# Minimum snubber capacitance for ring-free damping

A SiC MOSFET that has just turned off is modelled by a constant capacitance $C$ between drain and source, with no channel current. It sits in a loop of inductance $L$. The rest of the loop, including the complementary switch of the half-bridge, is an ideal voltage source that steps between 0 and $V$. A snubber, consisting of a resistor $R_s$ in series with a capacitor $C_s$, is connected across $C$. The resistor $R_s$ is the sole resistance in the model, and all four element values are positive.

Conventions: natural responses vary as $e^{st}$, and the allowed values of $s$ are the poles. The circuit is called *ring-free* when all its poles are real, so that no term of the natural response oscillates. The following scaled quantities are used throughout:

$$
\omega_0=\frac{1}{\sqrt{LC}},\qquad Z_0=\sqrt{\frac{L}{C}},\qquad n=\frac{C_s}{C},\qquad r=\frac{R_s}{Z_0},\qquad k=\frac{1}{rn}.
$$

The problems establish that a ring-free circuit needs $C_s\ge 8C$, find the resistor that goes with the minimum, and size a snubber for a given device and loop.

## Problem 1: The pole equation

**Task.** Find the equation for the poles and write it in terms of $x=s/\omega_0$, $n$ and $k$.

**Solution.** The snubber has the impedance $R_s+1/(sC_s)$, hence the admittance $sC_s/(1+sR_sC_s)$. Together with the device capacitance, the admittance between drain and source is

$$
Y(s)=sC+\frac{sC_s}{1+sR_sC_s}.
$$

For the natural response the source voltage is set to zero. The inductor and this parallel group then form a closed loop, and a nonzero current requires $sL+1/Y=0$, or $1+sLY=0$. Multiplication by $1+sR_sC_s$ gives

$$
R_sC_sLC\,s^3+L(C+C_s)\,s^2+R_sC_s\,s+1=0 .
$$

Now insert $s=x\omega_0$. The products of circuit elements become

$$
R_sC_s\,\omega_0=rn=\frac1k,\qquad LC\,\omega_0^2=1,\qquad L(C+C_s)\,\omega_0^2=1+n .
$$

After multiplication by $k$ the equation reads

$$
P(x)=x^3+(1+n)k\,x^2+x+k=0 .
$$

Two numbers govern the pole pattern: the capacitance ratio $n$ and the constant $k$, through which the resistor enters. The coefficient of $x$ is 1 for every snubber, and the ratio of the $x^2$ coefficient to the constant term is $1+n$ for every resistor. The next problem rests on these two facts.

## Problem 2: A lower bound on the snubber capacitor

**Task.** Show that if all three poles are real, then $C_s\ge 8C$, whatever the value of $R_s$.

**Solution.** All coefficients of $P$ are positive, so $P(x)>0$ for $x\ge 0$. Real roots are therefore negative. Write them as $-a$, $-b$, $-c$ with $a,b,c>0$. Comparing $P(x)$ with $(x+a)(x+b)(x+c)$ gives

$$
a+b+c=(1+n)k,\qquad ab+bc+ca=1,\qquad abc=k .
$$

Multiply the first two relations and divide by the third. The resistor parameter $k$ cancels:

$$
\frac{(a+b+c)(ab+bc+ca)}{abc}=1+n .
$$

The left side equals $(a+b+c)(1/a+1/b+1/c)$. Expanding it produces three terms equal to 1 and three pairs of the form $a/b+b/a$. Each pair can be written as

$$
\frac ab+\frac ba=2+\frac{(a-b)^2}{ab}.
$$

The constants add up to $3+3\cdot 2=9$, and therefore

$$
n-8=\frac{(a-b)^2}{ab}+\frac{(b-c)^2}{bc}+\frac{(c-a)^2}{ca}.
$$

The right side is a sum of squares divided by positive numbers, so it is not negative. Hence $n\ge 8$, which is $C_s\ge 8C$.

The identity also shows what a larger capacitor does. The excess $n-8$ measures the relative spread of the three real poles. At $n=8$ the spread is zero, so real poles must then coincide.

## Problem 3: The resistor at the minimum

**Task.** For $C_s=8C$, find the resistor that makes all poles real, and find the poles.

**Solution.** By Problem 2 the three roots must be equal, $a=b=c=p$. The three relations between roots and coefficients become

$$
3p=9k,\qquad 3p^2=1,\qquad p^3=k .
$$

The second gives $p=1/\sqrt3$. The third then gives $k=1/(3\sqrt3)$. The first is also satisfied, because $9k=3/\sqrt3=3p$. The three conditions are thus compatible, and the minimum is attained.

From $k=1/(rn)$ with $n=8$ it follows that $r=1/(8k)=3\sqrt3/8$. In circuit quantities,

$$
C_s=8C,\qquad R_s=\frac{3\sqrt3}{8}\sqrt{\frac LC},\qquad s_1=s_2=s_3=-\frac{1}{\sqrt{3LC}} .
$$

The numerical factor in the resistor formula is 0.650. The resistor is thus smaller than the characteristic impedance $Z_0$ of the loop formed by $L$ and $C$.

## Problem 4: The resistor window above the minimum

**Task.** Show that for every $C_s>8C$ there is a range of resistors that makes the circuit ring-free, and find its ends. Show also what happens at $C_s=8C$ when the resistor is not the one found in Problem 3.

**Solution.** Put $x=-y$ with $y>0$ and let $m=1+n$. Then

$$
P(-y)=-(1+my^2)\,\bigl[g(y)-k\bigr],\qquad g(y)=\frac{y(1+y^2)}{1+my^2}.
$$

The real poles are the solutions of $g(y)=k$. Counting them means counting how often the curve $g$ meets a horizontal line at height $k$. The curve starts at $g(0)=0$ and grows without bound for large $y$. Its slope is

$$
g'(y)=\frac{1+(3-m)w+mw^2}{(1+my^2)^2},\qquad w=y^2 .
$$

The numerator is a quadratic in $w$ with the discriminant

$$
(m-3)^2-4m=(m-1)(m-9).
$$

Three cases follow.

- **$C_s<8C$.** Here $1<m<9$ and the discriminant is negative. The slope is positive everywhere, so the line meets the curve once, at a simple root. The other two poles form a complex pair for every resistor.
- **$C_s=8C$.** Here $m=9$ and the numerator is $(1-3w)^2$. The curve still rises throughout, with one level point at $y=1/\sqrt3$, where $g=1/(3\sqrt3)$. At that height the root is triple. At any other height there is one simple real root, and the other two poles form a complex pair.
- **$C_s>8C$.** Here $m>9$ and the numerator has two distinct real zeros. Their sum $(m-3)/m$ and their product $1/m$ are positive, so both zeros are positive:

$$
w_{1,2}=\frac{m-3\mp\sqrt{(m-1)(m-9)}}{2m}.
$$

In the third case the curve rises to a local maximum $g_1=g(\sqrt{w_1})$, falls to a local minimum $g_2=g(\sqrt{w_2})$ and then rises again. The line meets it three times when $g_2<k<g_1$. At either end of this range two of the roots merge but stay real. Since $R_s=Z_0/(nk)$, the ring-free window is

$$
\frac{Z_0}{n\,g_1}\le R_s\le\frac{Z_0}{n\,g_2}.
$$

The window has zero width at $C_s=8C$ and a finite width above it. A design that must tolerate a spread of resistor values and remain strictly ring-free therefore needs more than the minimum capacitor.

The two ends of the ring-free window, $Z_0/(n\,g_1)$ and $Z_0/(n\,g_2)$, are plotted in units of $Z_0$ against the capacitance ratio $n$. They meet at $n=8$, where $R_s/Z_0=$ 0.650, and move apart as the capacitor grows. All poles are real between the curves and on them, while outside them two poles form a complex pair.

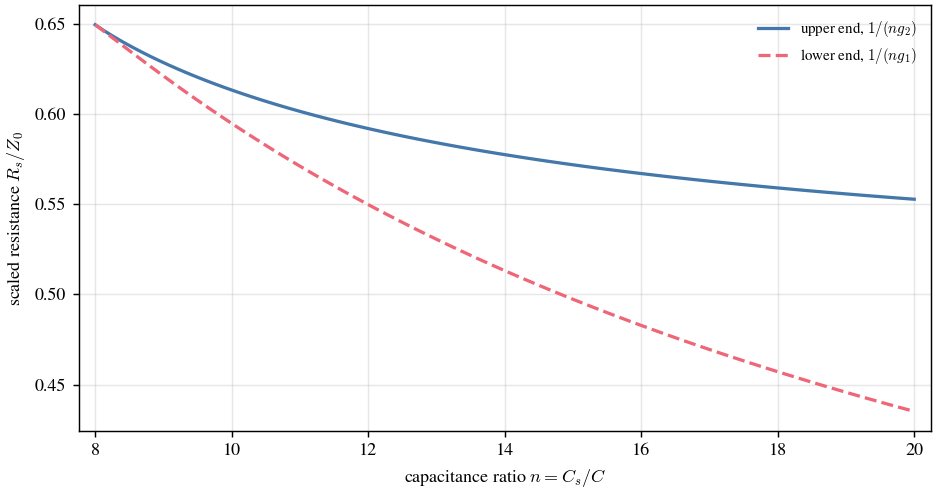

## Problem 5: The voltage after a step

**Task.** Take the snubber of Problem 3. All voltages and currents are zero, and at $t=0$ the source steps to $V$. Find the device voltage and its peak.

**Solution.** Let $\tau=\omega_0t$, and let $u$ and $u_s$ be the voltages on $C$ and $C_s$ divided by $V$. Let $j$ be the inductor current times $Z_0/V$. With a dot for $d/d\tau$, the circuit equations are

$$
\dot j=1-u,\qquad \dot u=j-\frac{u-u_s}{r},\qquad \dot u_s=k\,(u-u_s).
$$

Eliminating $j$ and $u$ leaves one equation for $u_s$, whose left side has the coefficients of $P$:

$$
\dddot u_s+(1+n)k\,\ddot u_s+\dot u_s+k\,u_s=k .
$$

At the triple pole this is $(d/d\tau+p)^3u_s=p^3$ with $p=1/\sqrt3$. The initial values of $u_s$, $\dot u_s$ and $\ddot u_s$ are zero, because $u$, $u_s$ and $j$ start from zero. With $z=p\tau=t/\sqrt{3LC}$ the solution is

$$
u_s=1-e^{-z}\left(1+z+\frac{z^2}{2}\right).
$$

The third circuit equation gives the voltage across the resistor. Since $\dot u_s=p\,z^2e^{-z}/2$ and $k=p^3$,

$$
u-u_s=\frac{\dot u_s}{k}=\frac{z^2e^{-z}}{2p^2}=\frac32\,z^2e^{-z}.
$$

The sum of the two is the device voltage:

$$
u=1+e^{-z}\,(z^2-z-1),\qquad \frac{du}{dz}=z(3-z)\,e^{-z}.
$$

The voltage rises until $z=3$ and falls from then on. It crosses its final value once, at $z=(1+\sqrt5)/2$, and approaches it from above. The peak is

$$
u_{\max}=1+5e^{-3},
$$

which is 1.25 times the step. Ring-free therefore does not mean free of overshoot: the response has one hump and no oscillation.

For comparison, without the snubber the equations reduce to $\ddot u+u=1$. The solution is $u=1-\cos\tau$, which returns again and again to a peak of 2.

## Problem 6: The price in switching loss

**Task.** Find the energy dissipated at each voltage step, and the loss at switching frequency $f$ when the circuit settles between steps.

**Solution.** The response settles for every snubber. The Routh–Hurwitz criterion for a cubic with positive coefficients requires the product of the $x^2$ and $x$ coefficients to exceed the constant term. Here that means $(1+n)k>k$, which holds because $n>0$.

After the step from 0 to $V$, both capacitors are charged to $V$ and the inductor current is zero. The source has delivered the charge $(C+C_s)V$ at the voltage $V$, hence the energy $(C+C_s)V^2$. Half of it is stored in the capacitors. The other half has been dissipated, and $R_s$ is the sole element that can dissipate it:

$$
E_{\text{step}}=\tfrac12(C+C_s)V^2 .
$$

When the source returns to 0, it takes the charge back at zero voltage and exchanges no energy. The stored energy is then dissipated in $R_s$, which is the same amount again. One full cycle has two steps, so

$$
P_{\text{loss}}=f\,(C+C_s)V^2 .
$$

The resistor value does not enter. At $C_s=8C$ the energy per step is $\tfrac92CV^2$.

This can be checked against the waveform of Problem 5. The resistor voltage there is $\tfrac32Vz^2e^{-z}$. With $dt=\sqrt3\,dz/\omega_0$, $R_s=rZ_0$ and $1/(Z_0\omega_0)=C$,

$$
\int_0^\infty\frac{(u-u_s)^2V^2}{R_s}\,dt
=CV^2\,\frac{\sqrt3}{r}\int_0^\infty\frac94z^4e^{-2z}\,dz
=CV^2\cdot\frac83\cdot\frac{27}{16}=\frac92\,CV^2 .
$$

The two routes agree.

By Problem 2, a ring-free snubber of this kind has $C_s\ge8C$. Its loss is therefore at least $9fCV^2$.

## Problem 7: A snubber for a SiC MOSFET

**Task.** A SiC MOSFET is represented by $C=$ 100 pF in a loop of $L=$ 20 nH. The source steps between 0 and 800 V at a switching frequency of 50 kHz, and $C$ is taken as constant over the whole swing.

1. Find the smallest ring-free snubber, its response and its loss.
2. Find the effect of fitting a 10 Ω resistor with the minimum capacitor.
3. Check a design with $C_s=$ 1.5 nF and $R_s=$ 7.5 Ω.

**Solution, part 1.** The characteristic impedance is $Z_0=$ 14.1 Ω. Without a snubber the loop rings at $\omega_0/2\pi=$ 113 MHz. Problem 3 gives

- $C_s=8C=$ 800 pF,
- $R_s=(3\sqrt3/8)Z_0=$ 9.19 Ω.

The three poles coincide, with the time constant $\sqrt{3LC}=$ 2.45 ns. The device voltage peaks after three time constants, at 7.35 ns, and reaches 999 V. It then falls back to 800 V without oscillating. Each step dissipates 288 µJ, and the resistor must handle 28.8 W.

**Solution, part 2.** With $C_s=8C$ the window has zero width, so a 10 Ω resistor must leave a complex pair. Its parameter is $k=Z_0/(8R_s)=$ 0.177. The one real root is $x=-y$, where $y=$ 0.279 solves $g(y)=k$.

The roots of $P$ sum to $-9k$ and have the product $-k$. The complex pair is therefore $x=-\sigma\pm i\nu$ with

$$
\sigma=\frac{9k-y}{2},\qquad \nu=\sqrt{\frac ky-\sigma^2}.
$$

This gives $\sigma=$ 0.656 and $\nu=$ 0.451, an oscillation at $\nu\omega_0/2\pi=$ 50.8 MHz. Over one period the amplitude of this term is multiplied by $e^{-2\pi\sigma/\nu}=$ 1.1 × 10⁻⁴. The circuit is no longer ring-free in the strict sense, but the oscillating term has decayed to less than a thousandth after one period.

**Solution, part 3.** The larger capacitor has $n=$ 15, which exceeds 8, so a window exists. The formulas of Problem 4 give

$$
R_s\ \text{from}\ \frac{Z_0}{n g_1}\ \text{to}\ \frac{Z_0}{n g_2},
$$

that is, from 7.03 Ω to 8.09 Ω. The chosen 7.5 Ω lies inside. The three real poles have the time constants 7.28 ns, 2.91 ns and 1.06 ns.

The same window can be read as a tolerance on the loop inductance. With $R_s$, $C_s$ and $C$ fixed, the condition $g_2\le Z_0/(nR_s)\le g_1$ becomes

$$
C\,(nR_sg_2)^2\le L\le C\,(nR_sg_1)^2 .
$$

The design stays ring-free for loop inductances from 17.2 nH to 22.7 nH.

The two ring-free designs compare as follows.

| Quantity | Minimum capacitor | Larger capacitor |
|---|---|---|
| $C_s$ | 800 pF | 1500 pF |
| $R_s$ | 9.19 Ω | 7.5 Ω |
| Poles | real, coincident | real, distinct |
| Width of the resistor window | 0 | 1.05 Ω |
| Energy per step | 288 µJ | 512 µJ |
| Snubber loss | 28.8 W | 51.2 W |

The larger capacitor buys a finite tolerance and raises the loss by a factor of 1.78. For the given device and loop, 800 pF is the smallest snubber capacitance with which all poles can be real, and it requires $R_s=$ 9.19 Ω.